\section*{Threshold of a gate with two patch populations}

A metal gate whose effective work function differs from patch to patch gives the channel below it two local thresholds, $V_1$ and $V_2$. The problems on this page find the threshold of the whole transistor from these two values and from the geometry of the patches.

\textbf{Conventions.} The transistor is an n-channel device with its source at zero potential, and $V_g$ is the gate voltage. The charge $q$ is positive. Population 1 has the higher threshold, so $\Delta=V_1-V_2>0$, and the mean is $V_m=(V_1+V_2)/2$. Conductances are sheet conductances in the limit of zero drain bias. A threshold is the gate voltage at which the sheet conductance reaches a fixed criterion $G_c$ in the subthreshold range. Angle brackets denote averages over the channel area.

\textbf{Premises.} The patches are wide compared with the lateral decay length of the surface potential, so each patch acts on the channel directly below it, and the transition zones at patch borders are left out. Oxide, fixed charge, substrate doping and mobility are the same everywhere.

\subsection*{Problem 1: the local conductance}

The oxide and the depletion layer have capacitances $C_{ox}$ and $C_d$ per area, both held constant over the range of $V_g$ considered. Electrons follow Boltzmann statistics, and the sheet density is proportional to $e^{q\psi/kT}$ with a fixed prefactor, where $\psi$ is the surface potential. Find the local conductance $g_i(V_g)$ and relate $\Delta$ to the effective work functions $\Phi_1$ and $\Phi_2$.

\textbf{Solution.} In the subthreshold range the electron charge is left out of the charge balance. A change of gate voltage then divides between two capacitors in series:
\begin{equation}
C_{ox}(\delta V_g-\delta\psi)=C_d\,\delta\psi
\quad\Rightarrow\quad
\delta\psi=\frac{\delta V_g}{n},\qquad n=1+\frac{C_d}{C_{ox}} .
\end{equation}
The conductance is proportional to the sheet density, so $\ln g_i$ rises by $q\,\delta V_g/(nkT)$. With $g_i(V_i)=G_c$ this integrates to
\begin{equation}
g_i=G_c\,e^{(V_g-V_i)/v},\qquad v=\frac{nkT}{q}.
\label{local}
\end{equation}
The effective work function is defined to include the dipole at the gate interface. It enters through the flat-band voltage, which contains $\Phi_i/q$, and the channel responds to $V_g$ minus the flat-band voltage. Two patches that differ in $\Phi_i$ alone therefore have the same curve, displaced by
\begin{equation}
\Delta=V_1-V_2=\frac{\Phi_1-\Phi_2}{q}.
\label{wf}
\end{equation}
The ratio $g_2/g_1=e^{\Delta/v}$ does not depend on $V_g$.

\subsection*{Problem 2: from conductance to threshold}

The drain lies at $x=0$, the source at $x=L$, and the edges $y=0$ and $y=W$ are insulated. State the equations for the current and show that every patch pattern has the same subthreshold slope.

\textbf{Solution.} Let $\varphi$ be the electron quasi-Fermi potential, equal to the drain bias $U$ at $x=0$ and to zero at $x=L$. Since $\nabla\varphi$ is itself of first order in $U$, the current to this order can be calculated with the equilibrium electron density, and the sheet current density $\mathbf K$ obeys
\begin{equation}
\mathbf K=G(x,y)\,\mathbf E,\qquad \mathbf E=-\nabla\varphi,\qquad \nabla\cdot\mathbf K=0,
\label{field}
\end{equation}
where $G$ equals $g_1$ or $g_2$. With total current $I$, the averages are $\langle K_x\rangle=I/W$ and $\langle E_x\rangle=U/L$, and the effective sheet conductance is
\begin{equation}
G_{\mathrm{eff}}=\frac{\langle K_x\rangle}{\langle E_x\rangle}.
\end{equation}
A change of $V_g$ multiplies $g_1$ and $g_2$ by the same factor. The potential $\varphi$ then stays as it was and $G_{\mathrm{eff}}$ acquires that factor. Hence $G_{\mathrm{eff}}\propto e^{V_g/v}$ for every pattern, and the threshold of the device is
\begin{equation}
V_t=V_g-v\ln\frac{G_{\mathrm{eff}}(V_g)}{G_c}.
\label{vt}
\end{equation}
The right-hand side has the same value at each $V_g$ in the subthreshold range. The pattern shifts the transfer curve and leaves its slope unchanged.

\subsection*{Problem 3: strips}

The two populations form strips of equal total area. Find $V_t$ for strips that run from drain to source (parallel) and for strips that cross the current (series).

\textbf{Solution.} Parallel strips share the field, so their conductances average. Series strips share the current, so their resistances average:
\begin{equation}
G_{\parallel}=\frac{g_1+g_2}{2},\qquad
G_{s}=\frac{2g_1g_2}{g_1+g_2}.
\end{equation}
Equation \eqref{local} gives $g_{1,2}=G_c\,e^{(V_g-V_m)/v}e^{\mp\Delta/2v}$. Therefore
\begin{equation}
G_{\parallel}=G_c\,e^{(V_g-V_m)/v}\cosh\frac{\Delta}{2v},\qquad
G_{s}=\frac{G_c\,e^{(V_g-V_m)/v}}{\cosh(\Delta/2v)},
\end{equation}
and with \eqref{vt}
\begin{equation}
V_{\parallel}=V_m-v\ln\cosh\frac{\Delta}{2v},\qquad
V_{s}=V_m+v\ln\cosh\frac{\Delta}{2v}.
\label{strips}
\end{equation}
For small $\Delta/v$ the leading term of the shift is $\Delta^2/(8v)$. For any $\Delta$ the identity
\begin{equation}
v\ln\cosh\frac{\Delta}{2v}=\frac{\Delta}{2}-v\ln2+v\ln\!\left(1+e^{-\Delta/v}\right)
\label{identity}
\end{equation}
shows what happens when $\Delta\gg v$: $V_\parallel$ tends to $V_2+v\ln2$ and $V_s$ to $V_1-v\ln2$. In the parallel case the easy patches carry the current on half the width. In the series case the hard patches supply the resistance on half the length.

\subsection*{Problem 4: the strips are bounds}

Show that every pattern with equal areas has $V_\parallel\le V_t\le V_s$.

\textbf{Solution.} Since $\nabla\cdot\mathbf K=0$, the dissipation density is $\mathbf K\cdot\mathbf E=-\nabla\cdot(\varphi\mathbf K)$. Its integral over the channel is a boundary term. The insulated edges and the source contribute nothing, and the drain contributes $UI$. Division by $LW$ gives
\begin{equation}
\langle\mathbf K\cdot\mathbf E\rangle=\langle K_x\rangle\langle E_x\rangle .
\end{equation}
The Cauchy--Schwarz inequality, applied to $K_x=\sqrt G\cdot\sqrt G\,E_x$ and to $E_x=G^{-1/2}\cdot\sqrt G\,E_x$, together with $GE_x^2\le\mathbf K\cdot\mathbf E$, yields
\begin{equation}
\langle K_x\rangle^2\le\langle G\rangle\langle K_x\rangle\langle E_x\rangle,\qquad
\langle E_x\rangle^2\le\langle G^{-1}\rangle\langle K_x\rangle\langle E_x\rangle .
\end{equation}
Hence
\begin{equation}
\frac{1}{\langle G^{-1}\rangle}\le G_{\mathrm{eff}}\le\langle G\rangle .
\end{equation}
For equal areas the two ends are $G_s$ and $G_\parallel$. A larger conductance means a lower threshold by \eqref{vt}, which proves the claim. The strips attain the bounds, so no tighter bounds follow from equal areas alone.

\subsection*{Problem 5: duality}

Let $P$ be a pattern and $P^*$ the same pattern with the two populations exchanged. Show that
\begin{equation}
G_x[P]\;G_y[P^*]=g_1g_2,
\label{dual}
\end{equation}
where the index gives the direction of the applied field. For $G_y$ the contacts lie on the edges $y=0$ and $y=W$, and the other two edges are insulated.

\textbf{Solution.} Let $\mathcal R$ turn a vector by a quarter turn, $\mathcal R(a_x,a_y)=(-a_y,a_x)$. In two dimensions it turns a field without divergence into a field without curl, and the reverse. With $s=\sqrt{g_1g_2}$ define
\begin{equation}
\mathbf E^*=\frac{\mathcal R\mathbf K}{s},\qquad \mathbf K^*=s\,\mathcal R\mathbf E .
\end{equation}
Then $\mathbf E^*$ has no curl, $\mathbf K^*$ has no divergence, and
\begin{equation}
\mathbf K^*=\frac{s\,\mathcal R\mathbf K}{G}=\frac{g_1g_2}{G}\,\mathbf E^* .
\end{equation}
The factor $g_1g_2/G$ equals $g_2$ where $G=g_1$ and $g_1$ where $G=g_2$, so the new fields belong to $P^*$.

The boundaries also change roles. On the old insulated edges $K_y=0$, hence $E^*_x=0$, and these edges are equipotentials. On the old contacts $E_y=0$, hence $K^*_x=0$, and these edges are insulated. The new fields thus solve the problem with the current along $y$:
\begin{equation}
G_y[P^*]=\frac{\langle K^*_y\rangle}{\langle E^*_y\rangle}
=\frac{s\langle E_x\rangle}{\langle K_x\rangle/s}=\frac{g_1g_2}{G_x[P]} .
\end{equation}
The strips are an example: $G_\parallel G_s=g_1g_2$.

\subsection*{Problem 6: the isotropic gate}

Patterns on a square channel are drawn at random. Their statistics do not change when a pattern is turned by a quarter turn and its populations are exchanged. Find the mean threshold, and the threshold of a device with very many patches.

\textbf{Solution.} Insert \eqref{dual} and \eqref{local} into \eqref{vt}:
\begin{equation}
V_t^{x}[P]+V_t^{y}[P^*]=2V_g-v\ln\frac{g_1g_2}{G_c^2}=V_1+V_2 .
\label{sum}
\end{equation}
By the assumed symmetry, $V_t^{y}[P^*]$ has the same distribution as $V_t^{x}[P]$. The distribution of thresholds is therefore symmetric about $V_m$, and its mean is $V_m$ for any number of patches.

Now add the premise that the spread between devices tends to zero as the number of patches grows. Each large device then has
\begin{equation}
G_{\mathrm{eff}}=\sqrt{g_1g_2},\qquad V_t=\frac{V_1+V_2}{2}.
\label{main}
\end{equation}
This is Dykhne's result written as a threshold. The quarter turn is an essential part of the symmetry. Parallel strips of equal area can be exchanged without any change in their statistics, yet their threshold is $V_\parallel$, because a quarter turn makes them series strips.

\subsection*{Problem 7: a five-bond device}

A lumped model shows the pairing of thresholds in a very small device. Bonds $a$ and $b$ lead from the drain to inner nodes A and B, bonds $c$ and $d$ lead from A and B to the source, and bond $e$ joins A and B. The letters also denote the conductances, each equal to $g_1$ or $g_2$. Find the mean threshold over all $2^5$ assignments, and the threshold when $a,d,e$ belong to population 2 and $b,c$ to population 1.

\textbf{Solution.} Eliminating the potentials of A and B from Kirchhoff's current law gives
\begin{equation}
G=\frac{ac(b+d)+bd(a+c)+e(a+b)(c+d)}{(a+c)(b+d)+e(a+b+c+d)} .
\label{bridge}
\end{equation}
Replace $(a,b,c,d,e)$ by $g_1g_2\,(1/a,1/c,1/b,1/d,1/e)$. This exchanges the populations and swaps the places of $b$ and $c$. Numerator and denominator of \eqref{bridge} trade places up to common factors, and the new conductance is $g_1g_2/G$. The replacement pairs the assignments one to one, so the mean of $\ln G$ is $\tfrac12\ln(g_1g_2)$ and the mean threshold is $V_m$.

For the stated assignment, with $r=g_2/g_1=e^{\Delta/v}$,
\begin{equation}
G=\frac{g_2(3g_1+g_2)}{g_1+3g_2},\qquad
V_t=V_m-\delta,\qquad
\delta=v\ln\frac{\sqrt r\,(3+r)}{1+3r} .
\end{equation}
The device with exchanged populations has $V_t=V_m+\delta$.

\subsection*{Problem 8: partially Al-diffused TiN}

Aluminium has diffused through part of a TiN gate and divides it into two patch populations of equal area. Treat this gate as a model system. Population 1 has an assumed threshold of 0.50~V, and its effective work function is higher than that of population 2 by an assumed 0.20~eV. The capacitance ratio $C_d/C_{ox}$ is an assumed 0.2, and the temperature is 300~K. The criterion is $G_c=$ 1~nA/V, and the exponential law \eqref{local} is assumed to hold up to a local conductance of 2000~nA/V. Find the threshold for an isotropic pattern of very many patches and for strips, and check that the law applies.

\textbf{Solution.} Equation \eqref{wf} gives $V_2=$ 0.300~V. The slope factor is $n=$ 1.2, so $v=$ 31.0~mV and $\Delta/2v=$ 3.22. The shift in \eqref{strips} is $v\ln\cosh(\Delta/2v)=$ 78.5~mV. The thresholds of the model are:

\begin{center}
\begin{tabular}{ll}
Pattern & $V_t$ (V)\\
\hline
parallel strips & 0.321\\
isotropic, very many patches & 0.400\\
series strips & 0.479\\
five-bond device of Problem 7 & 0.334\\
its partner with exchanged populations & 0.466
\end{tabular}
\end{center}

\emph{Range check.} Both bounds of Problem 4 lie between $g_1$ and $g_2$, so no pattern has a threshold above $V_1$. The five-bond device obeys the same limit, because its conductance is $g_1$ when all bonds belong to population 1 and, by Rayleigh's monotonicity law, does not fall when a bond conductance is raised. At any of these thresholds the local conductance is thus at most $G_c\,e^{\Delta/v}=$ 631~nA/V. This is below the assumed limit, and the exponential law applies to both populations.

\emph{What the geometry does.} At equal gate voltage in the subthreshold range, parallel strips conduct $\cosh(\Delta/2v)=$ 12.6 times as much as the isotropic pattern, although both gates have the same area fractions and the same mean work function. The threshold of the parallel strips lies 21.5~mV above $V_2$, close to the limit $v\ln2=$ 21.5~mV from \eqref{identity}.

\emph{What it means for tuning.} In the isotropic gate, \eqref{main} gives the threshold of a uniform gate with the mean effective work function. If diffusion lowers $\Phi_2$ further while the areas stay equal and $\Phi_1$ stays fixed, the device threshold falls by half the change in $\Phi_2/q$.

Lowering $\Phi_2$ at fixed $\Phi_1$ and equal areas is the step shown in the plot, which gives the thresholds \eqref{strips} and \eqref{main} against $\Phi_1-\Phi_2$ for $V_1=$ 0.50~V, $C_d/C_{ox}=$ 0.2 and 300~K, with a vertical line at the model gate. The isotropic threshold falls along a straight line midway between the two strip thresholds. All three start with the same slope, but the curve for series strips levels off while that for parallel strips becomes steeper.

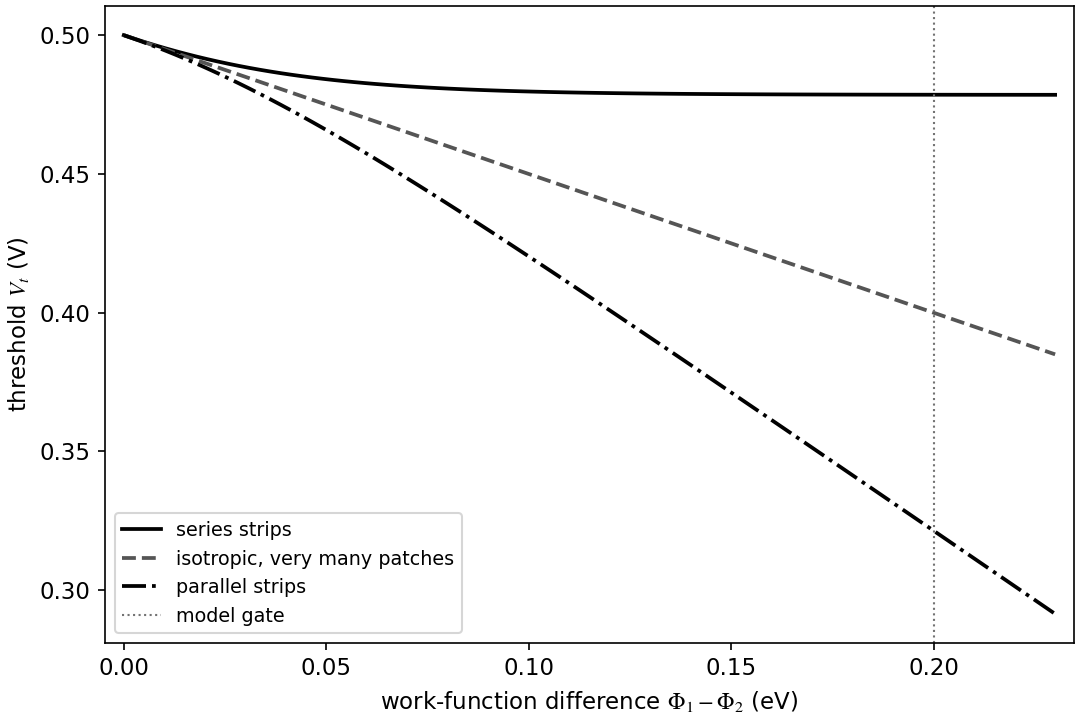

